HOW A LORENTZIAN WIDTH ENTERS THE DC CONDUCTIVITY, AND HOW TO TAKE IT OUT AGAIN

Data for the problem. A model film of amorphous tungsten is treated with the Kubo-Greenwood formula. Each transition delta function is replaced by a Lorentzian of half-width η at half maximum, in energy. The dc conductivities below are made for the exercise and rounded to tens of S/cm. They describe the model, not the real metal.

  η = 0.05 eV:  σ = 6240 S/cm
  η = 0.10 eV:  σ = 5800 S/cm
  η = 0.15 eV:  σ = 5470 S/cm
  η = 0.20 eV:  σ = 5130 S/cm

Each value has a standard error of 20 S/cm, rounding included. The errors are independent, because each η has its own set of atomic snapshots. Wanted are the unbroadened dc conductivity σ₀ and the lifetime τ, with their standard errors. The premise is that the unbroadened response of a large film is Drude-like.

[1] Beside the line: "σ(ω) = (πħe²/Ω) Σ |v_mn|² (f_m − f_n)/(E_n − E_m) δ(E_n − E_m − ħω)"

This is the real part of the conductivity. Ω is the cell volume, v_mn the velocity matrix element along the field, and f the occupation. The sum runs over ordered pairs of states of different energy, with spin counted in the states.

Write the sum as a function S(E) of the energy E = ħω. Exchanging m and n reverses the sign of the transition energy and leaves the weight unchanged, so S(E) is even. Both signs of E therefore contribute when a Lorentzian is centred at zero. For a large film the premise reads

  S(E) = σ₀ Γ²/(E² + Γ²),  Γ = ħ/τ.

[2] Beside the line: "replace δ by a Lorentzian"

The replacement is L(x) = (η/π)/(x² + η²). The quotient (f_m − f_n)/(E_n − E_m) stays at the transition energy; this convention holds for the data above. The broadened conductivity is then a convolution:

  σ(ω; η) = ∫ S(E) L(E − ħω) dE, from −∞ to ∞.

Here the cell is taken as large enough for the discrete sum under L to be replaced by the smooth S(E).

[3] Beside the line: "hence σ(0; η) = σ₀/(1 + ητ/ħ)"

The missing step is one contour integral. Let g(E) = 1/(E + iΓ). Its pole lies in the lower half-plane. Closing the contour in the upper half-plane picks up the pole of L at ħω + iη alone, which gives

  ∫ g(E) L(E − ħω) dE = g(ħω + iη) = 1/[ħω + i(Γ + η)].

Since S(E) = −σ₀Γ Im g(E) and L is real,

  σ(ω; η) = σ₀ Γ(Γ + η)/[(ħω)² + (Γ + η)²].

The half-widths add. At ω = 0 this becomes σ₀Γ/(Γ + η) = σ₀/(1 + ητ/ħ).

[4] Beside the words: "the prefactor may be written 1/ω"

With a true delta function it may, because E_n − E_m equals ħω. With a Lorentzian the two forms differ. If ħ/(E_n − E_m) is replaced by 1/ω before broadening, the result is (1/ħω) ∫ E S(E) L(E − ħω) dE. Now E S(E) = σ₀Γ² Re g(E), so the integral of [3] gives

  σ₀ Γ²/[(ħω)² + (Γ + η)²],

and the limit ω → 0 is σ₀/(1 + ητ/ħ)². In that convention 1/√σ is linear in η, not 1/σ.

[5] Beside the line: "1/σ is linear in η"

With ρ = 1/σ,

  ρ(η) = A + Bη,  A = 1/σ₀,  B = τ/(ħσ₀).

Both unknowns follow from the line:

  σ₀ = 1/A,  τ = ħB/A.

If a full width 2η were entered as η, B would be halved and A unchanged, so the inferred τ would be halved.

[6] Beside the words: "fit a straight line"

Give the N = 4 resistivities equal weight. With η̄ the mean of the ηᵢ and Q = Σ(ηᵢ − η̄)², least squares gives

  B = Σ bᵢρᵢ,  bᵢ = (ηᵢ − η̄)/Q,
  A = Σ aᵢρᵢ,  aᵢ = 1/N − η̄bᵢ.

The coefficients depend on the chosen widths alone, so errors in σ do not alter them. The resistivities are 160.3, 172.4, 182.8 and 194.9 µΩ cm. They give

  A = 149.0 µΩ cm,
  B = 228.9 µΩ cm/eV,

and therefore

  σ₀ = 6710 S/cm,  τ = 1.01 fs.

Each of the four points lies closer to the line than its own standard error. The data are thus consistent with the linear law.

The straight-line fit of [6] is plotted as ρ against η, with the four resistivities as points and with A and B at their fitted values. The points follow the line, and its continuation to η = 0 meets the horizontal mark at A = 149.0 µΩ cm, the resistivity without broadening.

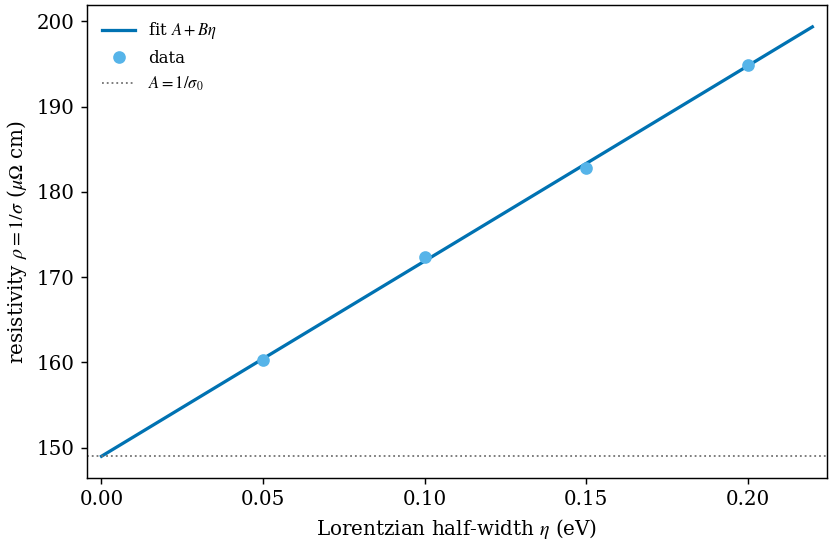

[7] Beside the words: "the errors follow"

To first order, δρᵢ = −δσᵢ/σᵢ². For the conductivity, δσ₀ = −δA/A², hence

  δσ₀ = σ₀² Σ aᵢ δσᵢ/σᵢ².

For the lifetime, δτ/τ = δB/B − δA/A, hence

  δτ/τ = Σ gᵢ δσᵢ,  gᵢ = (aᵢ/A − bᵢ/B)/σᵢ².

An error of +20 S/cm in one reading changes τ by these percentages, in the order of increasing η:

  1.7,  0.72,  −0.58,  −2.2.

The reading at the largest width has the strongest effect. For independent errors of equal size s the squares add:

  s(σ₀) = σ₀² s √Σ(aᵢ/σᵢ²)²,  s(τ) = τ s √Σgᵢ².

[8] Beside the words: "combine the errors of intercept and slope"

A and B come from the same readings, so their covariance enters:

  [s(τ)/τ]² = [s(A)/A]² + [s(B)/B]² − 2 cov(A, B)/(AB).

Here cov(A, B) = Σ aᵢbᵢ s²/σᵢ⁴ is negative, so the last term adds to the error. Leaving it out would give a relative error of 2.6 % for τ instead of 3.0 %.

[9] Beside the words: "the errors are independent"

If the same snapshots served all widths, the variance of δτ/τ would be Σᵢⱼ gᵢgⱼCᵢⱼ, with Cᵢⱼ the covariance of the readings. One part of such an error drops out. A common factor 1 + ε on all σᵢ changes τ to first order by ε Σgᵢσᵢ, and

  Σgᵢσᵢ = Σaᵢρᵢ/A − Σbᵢρᵢ/B = 1 − 1 = 0.

The same factor passes in full to σ₀.

[10] Beside the answer

  σ₀ = 6710 ± 32 S/cm
  τ = 1.01 ± 0.03 fs

Taking the reading at η = 0.05 eV as the dc conductivity would put it 7.0 % below the fitted σ₀. That shortfall is more than ten times the standard error of the reading, so more snapshots at this width would not remove it.

The convention of [4] matters for τ. Had the same four numbers come from a calculation with 1/ω outside the broadening, a line through 1/√σ would give τ = 0.46 fs, less than half the value found here.